# Orbital weights from a spin splitting

The lowest band of monolayer MoS₂, its valence band, is calculated here in a tight-binding model with three Mo d orbitals and round parameters. The orbitals have angular momentum $m=0,+2,-2$ about the layer normal, in units of $\hbar$. Panel (a) gives their weights $w_0,w_{+2},w_{-2}$, which add up to 1. Panel (b) adds the coupling $\lambda L_zS_z$, with $\lambda>0$ and small compared with the distances between bands.

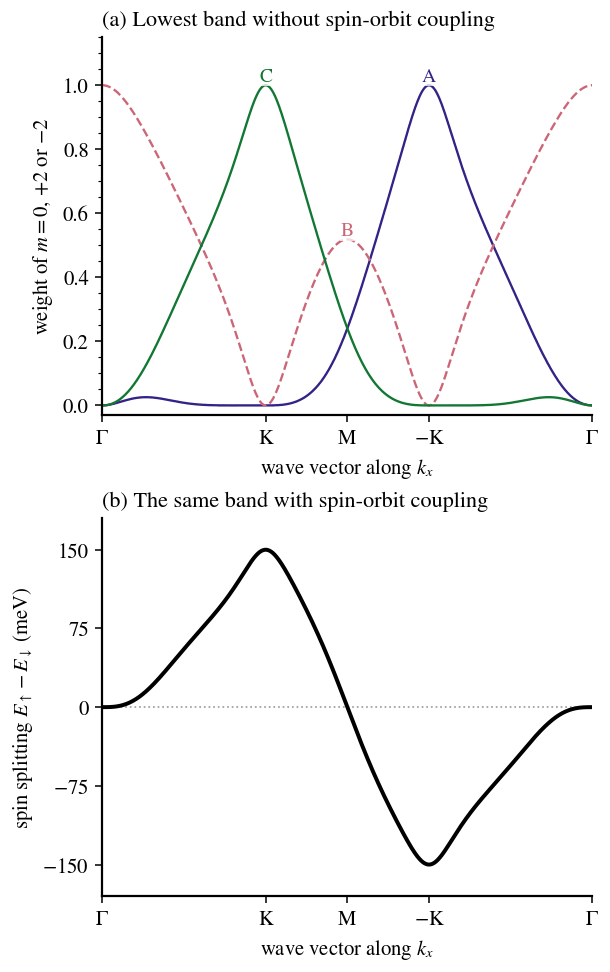

## Exercise

1. Assign a value of $m$ to each of the curves A, B and C, and find $\lambda$.
2. Between Γ and M, curves B and C cross twice. Predict the spin splitting at each crossing from its height alone, then test both predictions in panel (b).
3. Suppose an analysis of photoemission intensities yields only $w_0$, while spin-resolved peak positions yield the splitting $\Delta=E_\uparrow-E_\downarrow$. Express $w_{+2}$ and $w_{-2}$ through these two quantities, and apply the result at M.

## Solution

**1.** To first order, spin up and spin down shift by $\pm\tfrac{\lambda}{2}\langle L_z\rangle$, so

$$\Delta=\lambda\langle L_z\rangle=2\lambda\,(w_{+2}-w_{-2}).$$

At Γ the state is purely B and the splitting vanishes, so B is $m=0$. At K it is purely C and the splitting is positive, so C is $m=+2$. That leaves $m=-2$ for A, in agreement with the negative extremum at −K. The peak at K equals $2\lambda$, hence $\lambda=75$ meV.

**2.** At a crossing of height $w$, B and C each hold $w$, and A holds the remaining $1-2w$. Therefore

$$\Delta=2\lambda\,[w-(1-2w)]=2\lambda\,(3w-1).$$

The crossing between Γ and K lies at $w\approx0.50$, which gives 75 meV. The one between K and M lies at $w\approx0.46$, which gives 57 meV. Straight below the crossings, the black curve confirms both values within reading accuracy.

The heights differ by only 0.04, yet the splitting drops by about a quarter. What B and C lose goes to A, whose angular momentum counts against that of C.

**3.** The weights give $w_{+2}+w_{-2}=1-w_0$, and the splitting gives $w_{+2}-w_{-2}=\Delta/2\lambda$. Hence

$$w_{\pm2}=\frac12\left(1-w_0\pm\frac{\Delta}{2\lambda}\right).$$

At M, $\Delta=0$, so each circular orbital holds half of what the dashed maximum leaves over. The crossing of the two solid curves lies at just that height. Almost half of the state is built from orbitals that carry angular momentum, but their contributions cancel.

The intensities thus supply the sum of the circular weights, and the energies supply their difference. In the real layer, sulphur p orbitals also hold part of the state, so the weights of the three d orbitals no longer add up to 1 and the formula would need a correction.